Working notes: the causal two-neighbour update of fast marching, for an HF front in a sacrificial SiO₂ layer

1. What I assume

I look down on a sacrificial SiO₂ layer that HF removes sideways. In my model the front has the same position at every depth of the layer, so a curve in the plane describes it. Its normal speed F(x, y) is positive, depends on position alone, and points into the oxide that is still there. The front therefore passes each point once, and I can store its position as an arrival time T(x, y). At time t the front is the curve T = t.

Let X(t) be a point that rides on the front along its normal. Then T(X(t)) = t. Where T is differentiable, the time derivative gives

∇T · dX/dt = 1.

The normal towards the remaining oxide is n = ∇T/|∇T|, and dX/dt = F n. Inserting this gives

F |∇T| = 1, or (∂T/∂x)² + (∂T/∂y)² = 1/F².   (1)

The grid is square with spacing h. At a node P, I write T for the unknown arrival time and τ = h/F for the time the front needs to cross one spacing at the speed F of that node. Of the two neighbours on the x axis I keep the earlier time and call it a. On the y axis I do the same and call it b. A neighbour that is missing or has no accepted time counts as ∞. At least one of a and b is finite.

My discretisation rule is upwind: a neighbour contributes a difference if it is earlier than P, and otherwise its axis contributes zero. Equation (1), multiplied by h², becomes

G(T) = max(T − a, 0)² + max(T − b, 0)² = τ².   (2)

The update is the solution of (2). The rest of these notes solves it and draws the consequences.

2. There is one solution

For T ≤ min(a, b) both terms of G vanish. Above min(a, b) at least one term is positive and strictly increasing, while the other does not decrease. So G is continuous, starts from zero at min(a, b), then increases strictly and without bound. Since τ² > 0, equation (2) has one root, and

T > min(a, b).   (3)

To find out which terms are active at the root, I evaluate G at the later of the two times. If both are finite,

G(max(a, b)) = (a − b)².   (4)

Comparing this with τ² separates the cases.

3. Two neighbours contribute: |a − b| < τ

By (4), G is still below τ² at T = max(a, b). Because G increases, the root lies later than both a and b. Both maxima can then be dropped:

(T − a)² + (T − b)² = τ².

I expand and collect powers of T:

2T² − 2(a + b)T + a² + b² − τ² = 0.

A quarter of the discriminant is

(a + b)² − 2(a² + b² − τ²) = 2τ² − (a − b)²,

so the two candidates are

T± = [a + b ± √(2τ² − (a − b)²)]/2.

To choose the sign, I put D = |a − b| and S = √(2τ² − D²). From D < τ follows S² > τ² > D², hence S > D. With a + b = 2 max(a, b) − D = 2 min(a, b) + D, I get

T₊ − max(a, b) = (S − D)/2 > 0,
T₋ − min(a, b) = (D − S)/2 < 0.

The minus root is earlier than both neighbours and contradicts (3). The plus root is later than both, as required. So

T = [a + b + √(2h²/F² − (a − b)²)]/2 for |a − b| < h/F.   (5)

4. One neighbour contributes: |a − b| ≥ τ

Now (4) says that G has reached or passed τ² at max(a, b), so the root is no later than max(a, b). The term of the later neighbour is zero at the root. What remains is

(T − min(a, b))² = τ².

By (3) the bracket is positive, and therefore

T = min(a, b) + h/F for |a − b| ≥ h/F.   (6)

If one of the two times is ∞, its term is zero at every finite T and the same line gives (6).

At |a − b| = τ the two formulas meet. There S = τ, and (5) gives [2 min(a, b) + τ + τ]/2 = min(a, b) + τ. The update is thus continuous across the change of case.

The condition in (5) is not the condition that the square root be real. The root stays real up to |a − b| = √2 τ. For τ < |a − b| ≤ √2 τ, however, S < D, and the formula would return a time earlier than max(a, b), although it used that value. I therefore test |a − b| against τ, and not the sign of the discriminant.

5. Causality and the size of the step

In case (5) both times are used, and T is later than both. In case (6) the earlier time is used, and T is later than it by τ. In either case T is no earlier than the values used.

I can also bound the step from the earlier neighbour. Write p = T − min(a, b) and q = max(T − max(a, b), 0). Then p ≥ q ≥ 0, and (2) reads p² + q² = τ². Hence τ² ≤ 2p² and p² ≤ τ², which gives

τ/√2 ≤ T − min(a, b) ≤ τ.   (7)

The lower end belongs to a = b, the upper end to case (6).

A plane front provides a check. Let F be constant and let the front move at an angle θ to the x axis, with 0 ≤ θ ≤ π/2. The plane solution of (1) has a = T − τ cos θ and b = T − τ sin θ. Then

2τ² − (a − b)² = τ²[2 − (cos θ − sin θ)²] = τ²(cos θ + sin θ)².

Both cosine and sine are non-negative here, so (5) returns [2T − τ(cos θ + sin θ) + τ(cos θ + sin θ)]/2 = T. At θ = 0 and θ = π/2 the difference |a − b| equals τ, and (6) returns the same T. The update reproduces a plane front.

6. The same update as a shortest travel time

I want to know what the formula means for the front. Let A and B be the neighbours with times a and b. A point on the straight segment between them is (1 − λ)A + λB, with 0 ≤ λ ≤ 1. Its distance from P is hρ, where ρ = √((1 − λ)² + λ²). I interpolate the arrival time linearly along the segment and let the front travel straight from there to P at speed F. The arrival is

t(λ) = (1 − λ)a + λb + τρ.   (8)

The claim is that the smallest t(λ) is the solution of (2).

In case (5), put p = T − a and q = T − b. Both are positive, and p² + q² = τ². The Cauchy–Schwarz inequality gives

(1 − λ)p + λq ≤ ρ√(p² + q²) = ρτ.

Since (1 − λ)p + λq = T − (1 − λ)a − λb, this says T ≤ t(λ) for every λ. Equality holds if (1 − λ, λ) is proportional to (p, q), that is at

λ = q/(p + q),   (9)

which lies between 0 and 1 because p and q are positive.

In case (6), let a be the earlier time, so b ≥ a + τ. Since ρ ≥ 1 − λ,

t(λ) ≥ a + λτ + (1 − λ)τ = a + τ,

with equality at λ = 0. The other order follows by exchanging A and B. So the change of case has a geometric meaning: the fastest path starts inside the segment in case (5) and at its earlier end in case (6).

7. How errors in a and b pass through

Raising a or b does not increase G at any T, so the root does not become earlier. Adding the same ε to a and b shifts the root by ε, because G contains differences alone. Suppose a and b are changed by amounts of magnitude at most ε. The new root then lies between the roots for (a − ε, b − ε) and (a + ε, b + ε), that is between T − ε and T + ε. One update does not amplify the larger of the two input errors.

Inside case (5) I can resolve this further. With τ fixed, the differential of (2) is 2p(dT − da) + 2q(dT − db) = 0, so

dT = [p/(p + q)] da + [q/(p + q)] db.   (10)

The weights are positive, add up to 1, and are the interpolation weights 1 − λ and λ of (9).

8. Why a single ordered pass suffices

I take a finite connected grid and start from seed nodes at the initial front, all accepted with time 0. Every other node carries a trial value: the root of (2) computed from accepted neighbours, or ∞ if it has none. I repeatedly accept the smallest trial value, call it m, and recompute the neighbours that are not yet accepted.

First, no recomputed value is earlier than m. Suppose inductively that earlier acceptances were no later than m. For the seeds this holds because trial values are positive by (3). Consider a neighbour with old trial value T′ ≥ m. The newly accepted time m changes its function G at most for arguments later than m: if the axis already had an accepted time, that time was no later than m and stays the minimum; if it had none, the new term max(T − m, 0)² vanishes up to T = m. For T < m the old function was below τ², because its root T′ was not earlier than m, or because it was zero for T′ = ∞. The new function is the same there, so its root is not earlier than m. The next accepted time is then also at least m, and the acceptances come in non-decreasing order.

Second, the accepted times solve (2) with all neighbours included. When P is accepted at T, the neighbours accepted afterwards have times no earlier than T. On an axis with an accepted neighbour they leave the minimum as it was, since that neighbour is no later than T. On an axis without one, they contribute max(T − b, 0)² = 0 or the same with a. Equation (2) at P stays satisfied, and P needs no revision.

Third, during this march two finite times used together obey |a − b| ≤ τ. If a < b, the neighbour with a was accepted first. From then on G(a + τ) ≥ τ², so the trial value at P was at most a + τ. The neighbour with b was accepted while P was still waiting, hence b ≤ a + τ. In the march, case (6) therefore serves nodes with one finite axis time, or the tie at which (5) and (6) agree. A gap |a − b| > τ can appear when I check a finished map, where b may belong to a neighbour accepted after P.

9. Numbers for an HF front

For the model layer I assume a lateral HF etch speed of 2 nm/s, the same everywhere, and I choose a grid spacing of 100 nm. One spacing then takes τ = 50 s.

At a node P the western neighbour was accepted at a = 400 s and the southern one at b = 430 s. The gap is 30 s, which is smaller than τ, so (5) applies:

T = [a + b + √(2τ² − (a − b)²)]/2 = 447.02 s.

This is 47.0 s after the western neighbour and 17.0 s after the southern one. The squares of these two delays add up to τ², as (2) demands. The rejected minus root is 382.98 s, earlier than both neighbours.

By (9) the fastest path starts at λ = 0.266, measured from the western neighbour towards the southern one. The front passes P at an angle of 19.9 degrees from the eastward axis towards north. By (10) a small error in a enters T with weight 0.734, and one in b with weight 0.266.

Now I check a second node Q in the finished map. Its earlier axis time is again 400 s, but the other is 460 s. The gap of 60 s exceeds τ, and (6) gives T = 450.00 s. The square root in (5) would still be real here and would return 448.71 s, earlier than the 460 s it had used. The comparison of the gap with τ rejects that value and leaves Q at 450.00 s.

What would go wrong if I kept using (5) for as long as its square root is real? The plot shows T against the later time b, with a = 400 s and τ = 50 s held fixed. Up to b = a + τ the update follows (5) and lies above the line T = b; beyond it the update stays constant, because b is no longer used, while (5) turns back towards earlier times although it still uses b.

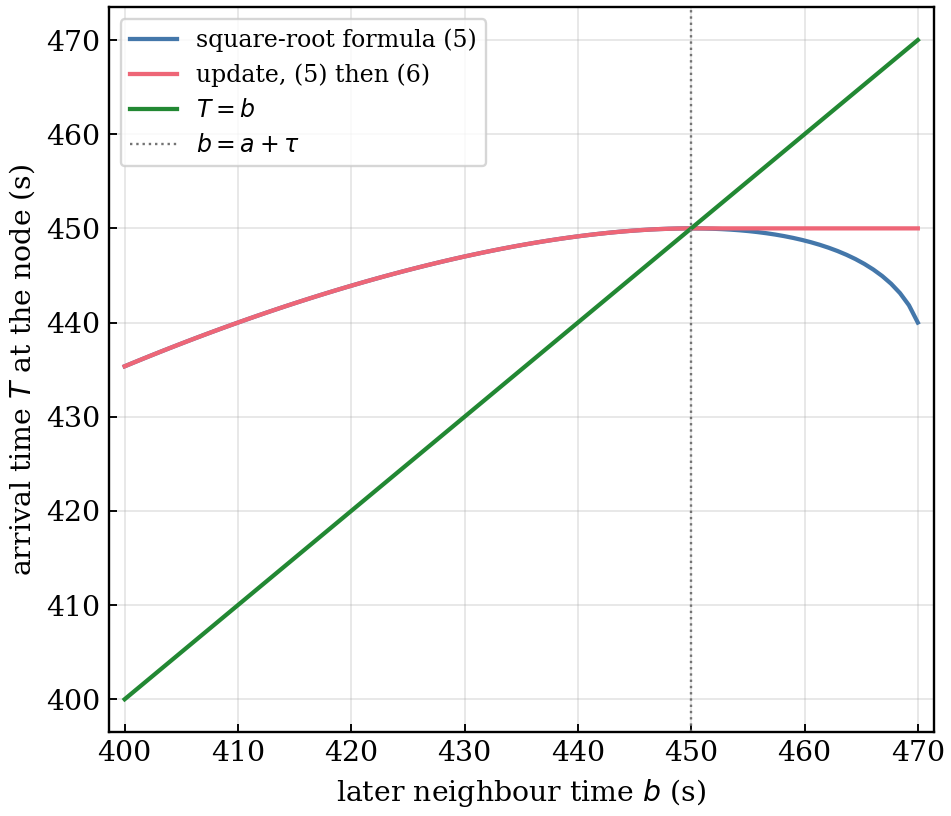

